# Nitrogen profile and equivalent oxide thickness: bounds, limits and scaling

## Problem

A planar oxynitride film occupies $0\le x\le t$, with $x$ measured from the silicon interface. Its nitrogen fraction is $y(x)=n(x)/n_1$, where $n$ is the local number density of nitrogen atoms and $n_1$ is that of the fully nitrided material. A profile is admissible if it is piecewise continuous and $0\le y\le 1$. The premises are:

- The film is a linear dielectric without free charge, with local relative permittivity $\varepsilon=\varepsilon_{\rm ox}(1+ay)$. The contrast is $a=\varepsilon_{\rm N}/\varepsilon_{\rm ox}-1>0$, where $\varepsilon_{\rm N}$ is the value at $y=1$.
- Profiles are compared at the same thickness $t$ and the same dose $D=n_1\int_0^t y\,dx$, with $0<D<n_1t$.
- The equivalent oxide thickness $E$ is the thickness of a layer of permittivity $\varepsilon_{\rm ox}$ that has the film's capacitance per area.

(a) Find the dimensionless groups. (b) Bound $E$ over all admissible profiles. (c) Solve an exponential profile peaked at the interface. Derive its limits and crossovers in (d) dose and contrast, (e) width and (f) thickness. (g) Evaluate a model of an NO-annealed oxide 3 nm thick.

## (a) Dimensional analysis

By Gauss's law the displacement has one value $\sigma$ throughout the film. The voltage across it is $(\sigma/\varepsilon_0)\int dx/\varepsilon$, with $\varepsilon_0$ the vacuum permittivity. Equating this to $\sigma E/(\varepsilon_0\varepsilon_{\rm ox})$ gives

$$E=\varepsilon_{\rm ox}\int_0^t\frac{dx}{\varepsilon(x)}=t\left\langle\frac{1}{1+u}\right\rangle,\qquad u=ay, \tag{1}$$

where the brackets denote the average over $s=x/t$ from 0 to 1. Reordering slices of the film leaves this average unchanged, so a profile and its mirror image have the same $E$.

The dose and $n_1$ enter through the length $d=D/n_1$, the thickness of a fully nitrided layer holding all the nitrogen. Define

$$\bar y=\frac dt,\qquad \ell=ad,\qquad m=\langle u\rangle=a\bar y=\frac{\ell}{t}.$$

A profile with a single width $\lambda$ adds the ratio $L=t/\lambda$. Writing $u=m\,\varphi(s;L)$ with $\langle\varphi\rangle=1$ turns (1) into

$$E=t\,f(m,L),\qquad f=\left\langle\frac{1}{1+m\varphi}\right\rangle. \tag{2}$$

Thus the three groups $a$, $\bar y$ and $L$ reduce to two in $f$, and multiplying $t$, $d$ and $\lambda$ by a common factor multiplies $E$ by that factor. The contrast keeps a separate role in the admissibility condition $u\le a$.

## (b) Bounds at fixed thickness and dose

**Lower bound.** The function $1/(1+u)$ is strictly convex, since its second derivative is $2/(1+u)^3>0$. Its height above the tangent at $u=m$ is the last term of the identity

$$\frac1{1+u}=\frac1{1+m}-\frac{u-m}{(1+m)^2}+\frac{(u-m)^2}{(1+m)^2(1+u)}.$$

The linear term averages to zero because the dose is fixed. Therefore

$$E=E_{\rm u}+\Delta,\qquad E_{\rm u}=\frac{t}{1+m}=\frac{t^2}{t+\ell},\qquad \Delta=\frac{t}{(1+m)^2}\left\langle\frac{(u-m)^2}{1+u}\right\rangle. \tag{3}$$

The penalty $\Delta$ vanishes for $u=m$ and is positive if $u$ differs from $m$ over any interval. **The uniform profile minimises the equivalent oxide thickness**, and the minimum is $E_{\rm u}$.

**Upper bound.** The same function lies below its chord between $y=0$ and $y=1$:

$$1-\frac{ay}{1+a}-\frac1{1+ay}=\frac{a^2y(1-y)}{(1+a)(1+ay)}\ge0.$$

Averaging gives

$$E\le E_{\max}=t-\frac{\ell}{1+a}. \tag{4}$$

Equality holds when $y$ is 0 or 1 everywhere, as in a fully nitrided layer of thickness $d$ under a nitrogen-free one.

**Range between the bounds.** Subtracting $E_{\rm u}$ from (4),

$$G=\frac{E_{\max}-E_{\rm u}}{t}=\frac{a^2\bar y(1-\bar y)}{(1+a)(1+a\bar y)}. \tag{5}$$

Expanding the factors of (5) to first relative order in each small quantity gives four limits.

| Regime | $G$ with its leading correction |
|---|---|
| Low dose, $(1+a)\bar y\ll1$ | $\dfrac{a^2\bar y}{1+a}\left[1-(1+a)\bar y\right]$ |
| Nearly full nitridation, $1-\bar y\ll1$ | $\dfrac{a^2(1-\bar y)}{(1+a)^2}\left[1-\dfrac{1-\bar y}{1+a}\right]$ |
| Low contrast, $a\ll1$ | $a^2\bar y(1-\bar y)\left[1-(1+\bar y)a\right]$ |
| High contrast, $a\bar y\gg1$ | $(1-\bar y)\left[1-\dfrac{1+\bar y}{a\bar y}\right]$ |

The two dose regimes are separated by a maximum. Setting $\partial G/\partial\bar y=0$ gives $(1+a\bar y)^2=1+a$, so

$$\bar y_*=\frac1{1+\sqrt{1+a}},\qquad G_*=\left(1-\frac1{\sqrt{1+a}}\right)^2.$$

## (c) The exponential profile

Take $y=y_0e^{-x/\lambda}$ and put $q=e^{-L}$. The dose condition fixes the shape function and the peak value $b=ay_0$ of $u$:

$$\varphi=\frac{Le^{-Ls}}{1-q},\qquad b=\frac{mL}{1-q},\qquad y_0=\frac{d}{\lambda(1-q)}. \tag{6}$$

Let $S=t-E$ be the reduction of equivalent thickness due to the nitrogen. By (1), $S=\int_0^t u\,dx/(1+u)$. Since $dx=-\lambda\,du/u$ and $u$ runs from $b$ to $bq$,

$$S=\lambda\ln\frac{1+b}{1+bq},\qquad \Delta=S_{\rm u}-S,\qquad S_{\rm u}=\frac{t\ell}{t+\ell}, \tag{7}$$

where $S_{\rm u}=t-E_{\rm u}$ is the reduction for the uniform profile.

To find the direction of change with width, use $\partial\varphi/\partial L=(s_c-s)\varphi$, where $s_c=\langle s\varphi\rangle$ is the centroid. Then

$$\frac{\partial f}{\partial L}=m\left\langle(s-s_c)\,\varphi\,w\right\rangle,\qquad w(s)=\frac1{(1+m\varphi)^2}.$$

Because $\langle(s-s_c)\varphi\rangle=0$, the weight $w(s)$ may be replaced by $w(s)-w(s_c)$. This difference has the sign of $s-s_c$, since $w$ increases with $s$. Hence $\partial f/\partial L>0$: narrowing the peak at fixed dose raises $E$.

The condition $y_0\le1$ ends the narrowing at the width $\lambda_{\min}$ that solves

$$\lambda_{\min}\left(1-e^{-t/\lambda_{\min}}\right)=d.$$

## (d) Dose and contrast

**Small $m$.** For $b<1$ the geometric series of $1/(1+u)$ converges throughout the film. Integrating powers of (6) gives

$$\langle\varphi^2\rangle=K=\frac L2\coth\frac L2,\qquad \langle\varphi^3\rangle=K^2+\frac{L^2}{12}.$$

Thus $f=1-m+Km^2-\dots$, and subtracting the series of $1/(1+m)$ leaves

$$\frac{\Delta}{t}=(K-1)m^2-\left(K^2+\frac{L^2}{12}-1\right)m^3+O(m^4). \tag{8}$$

To first order in the dose, $S=\ell$ for every width. The shape enters at second order through $K-1$, the variance of $\varphi$. This penalty is quadratic in the dose, whereas (5) is linear at low dose, because the layered profile keeps $y=1$ as its nitrided layer thins.

**Large $m$.** For $bq>1$, expand $1/(1+u)=1/u-1/u^2+\dots$. The required averages are

$$\langle\varphi^{-1}\rangle=R=\left[\frac{\sinh(L/2)}{L/2}\right]^2,\qquad \langle\varphi^{-2}\rangle=KR^2,$$

so that

$$f=\frac Rm\left[1-\frac{KR}{m}+O(m^{-2})\right]. \tag{9}$$

The ratio $E/E_{\rm u}$ tends to $R$, so here the shape changes $E$ at leading order.

**Intermediate $m$.** For $L\gg1$ there is a window $b\gg1\gg bq$. Expanding both logarithms in (7) gives

$$S=\lambda\left(\ln b+\frac1b-bq+\dots\right).$$

The leading term $\lambda\ln b$ is the distance from the interface at which $u$ falls to 1. In this window, doubling the dose adds $\lambda\ln2$ to $S$ at leading order.

**Crossovers.** The three regimes meet at $b=1$ and $bq=1$, that is, at

$$m_1=\frac{1-e^{-L}}{L},\qquad m_2=\frac{e^{L}-1}{L}.$$

Since $b\le a$, reaching the first crossover requires $a\ge1$ and reaching the second requires $a\ge e^L$.

## (e) Width

**Broad profile, $L\ll1$.** From (6), $u-m=mL(\tfrac12-s)+O(L^2)$, and $\langle(\tfrac12-s)^2\rangle=\tfrac1{12}$. Substitution in (3) gives, for any $m$,

$$\Delta=\frac{t\,m^2L^2}{12(1+m)^3}+O(L^4). \tag{10}$$

Odd powers are absent because $L\to-L$ mirrors the profile, which leaves $E$ unchanged.

**Narrow profile, $L\gg1$.** Put $\beta=mL=\ell/\lambda$, so that $b=\beta/(1-q)$. Equation (7) becomes $S=\lambda\ln[(1-q+\beta)/(1-q+\beta q)]$. Expanding in $q$ at fixed $\beta$,

$$S=\lambda\left[\ln(1+\beta)-\frac{\beta^2}{1+\beta}\,q+O(q^2)\right]. \tag{11}$$

The leading term is independent of $t$. It equals $\ell(1-\beta/2+\dots)$ for $\beta\ll1$ and $\lambda(\ln\beta+1/\beta+\dots)$ for $\beta\gg1$, with the crossover at $\lambda=\ell$. Admissibility requires $\beta<a$, so the second form needs a large contrast.

**Crossover between broad and narrow.** For $b\ll1$ the width dependence of (8) is carried by

$$K-1=\frac{L^2}{12}-\frac{L^4}{720}+\dots\quad(L\ll1),\qquad K-1=\frac L2-1+Le^{-L}+\dots\quad(L\gg1).$$

Define the crossover as the intersection of the leading powers $L^2/12$ and $L/2$. It lies at $L=6$, or $\lambda=t/6$. The penalty scales as $\lambda^{-2}$ for much broader profiles and as $\lambda^{-1}$ for much narrower ones, provided $b$ stays small.

## (f) Thickness

Now hold $\ell$ and $\lambda$ fixed and vary $t$. The minimum in (3) has the limits

$$E_{\rm u}=t-\ell+\frac{\ell^2}{t}-\dots\quad(t\gg\ell),\qquad E_{\rm u}=\frac{t^2}{\ell}\left(1-\frac t\ell+\dots\right)\quad(t\ll\ell).$$

The crossover is at $t=\ell$. The film must hold the dose, so $t>d=\ell/a$, and this crossover is accessible for $a>1$.

For $t\ll\lambda$, equation (10) reads

$$\Delta\simeq\frac{\ell^2t^4}{12\lambda^2(t+\ell)^3},$$

which is $\ell^2t/(12\lambda^2)$ when also $t\gg\ell$. For $t$ much larger than both $\lambda$ and $\ell$, equations (7) and (11) give

$$\Delta=\Delta_\infty-\frac{\ell^2}{t}+\dots,\qquad \Delta_\infty=\ell-\lambda\ln\left(1+\frac\ell\lambda\right). \tag{12}$$

The penalty therefore saturates in a thick film. For $\ell\ll\lambda$ the plateau is $\ell^2/(2\lambda)$, and the linear rise meets it at $t=6\lambda$, in agreement with (e).

## (g) The NO-annealed film

The film of thickness 3 nm is represented by the exponential profile with these assumed parameters:

- $\varepsilon_{\rm ox}$ = 3.9, which is also the reference permittivity in (1), and $\varepsilon_{\rm N}$ = 7.5;
- $n_1$ = 5 × 10²² cm⁻³ and $D$ = 10¹⁵ cm⁻²;
- $\lambda$ = 0.4 nm.

All results below belong to this model. Its lengths are $d$ = 0.200 nm and $\ell$ = 0.185 nm. Its groups are $a$ = 0.923, $\bar y$ = 0.0667, $m$ = 0.0615 and $L$ = 7.50. The peak has $y_0$ = 0.500 and $b$ = 0.462, so the profile is admissible.

| Profile at the same dose | Equation | $E$ (nm) | $t-E$ (nm) |
|---|---|---|---|
| Uniform | (3) | 2.826 | 0.174 |
| Interface-peaked | (7) | 2.848 | 0.152 |
| Two layers | (4) | 2.904 | 0.096 |

**Size of the penalty.** The peak costs $\Delta$ = 22.1 pm and delivers 87.3 % of the reduction that the dose allows. Spreading the nitrogen uniformly raises the capacitance by 0.78 %. By (3), a uniform film matches the peaked film's $E$ with $\ell'=t(t-E)/E$, which is a dose of 8.66 × 10¹⁴ cm⁻².

**Dose regime.** The crossovers are $m_1$ = 0.133 and $m_2$ = 241. The peak reaches $y_0=1$ at a dose of 2.00 × 10¹⁵ cm⁻², where $m$ = 0.123. This is below $m_1$ because $a<1$, so the series (8) converges at every admissible dose. Its first term gives 31.3 pm and its first two terms give 18.9 pm, on either side of $\Delta$.

The range (5) between the bounds is $tG$ = 77.9 pm. Its maximum over all doses is $tG_*$ = 233 pm, at $\bar y_*$ = 0.419.

**Width regime.** The assumed width lies between $\lambda_{\min}$ = 0.200 nm and the crossover $t/6$ = 0.500 nm. The crossover $\lambda=\ell$ lies below $\lambda_{\min}$ and is inaccessible. The next table adds three further assumed widths and compares (7) with the leading terms of (10) and (11), the latter through $\Delta=S_{\rm u}-S$.

| $\lambda$ (nm) | $L$ | $y_0$ | $\Delta$ from (7) (pm) | Broad form (pm) | Narrow form (pm) |
|---|---|---|---|---|---|
| 0.25 | 12 | 0.800 | 35.7 | 114 | 35.7 |
| 0.4 | 7.50 | 0.500 | 22.1 | 44.5 | 22.1 |
| 1 | 3 | 0.210 | 5.99 | 7.12 | 4.49 |
| 3 | 1 | 0.105 | 0.775 | 0.791 | −5.24 |

The narrow form is the closer one in the first two rows and the broad form in the last two. In the last row the premise $L\gg1$ of (11) is not met, and the narrow form has the wrong sign. For $\lambda$ = 0.4 nm the term in $q$ of (11) adds 0.032 pm to the narrow form.

The full penalty from (7) is compared with its broad and narrow forms in the figure, for widths from $\lambda_{\min}$ upward at fixed $t$ = 3 nm, $D$ = 10¹⁵ cm⁻² and $a$ = 0.923. The narrow form follows the full result closely up to the crossover $\lambda=t/6$ and then falls increasingly below it. The broad form lies above the full result throughout and approaches it as the profile widens.

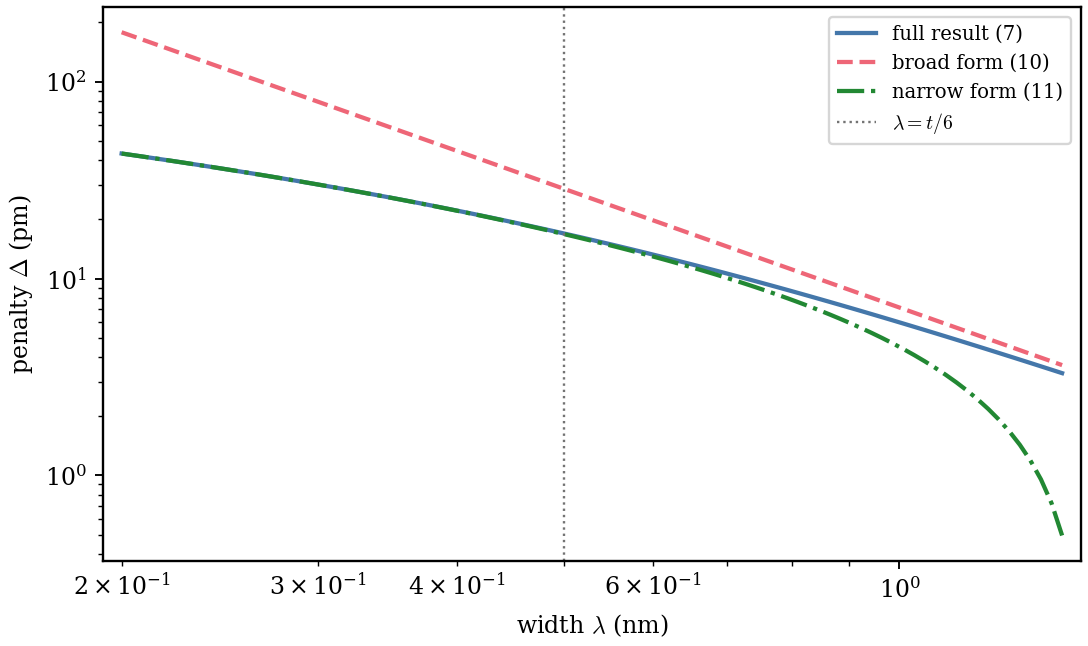

**Thickness regime.** The film has $t>6\lambda>\ell$, on the thick side of both crossovers in (f). Its plateau is $\Delta_\infty$ = 32.8 pm. Subtracting $\ell^2/t$ as in (12) gives 21.5 pm, which differs from the penalty found from (7) by 3.1 %.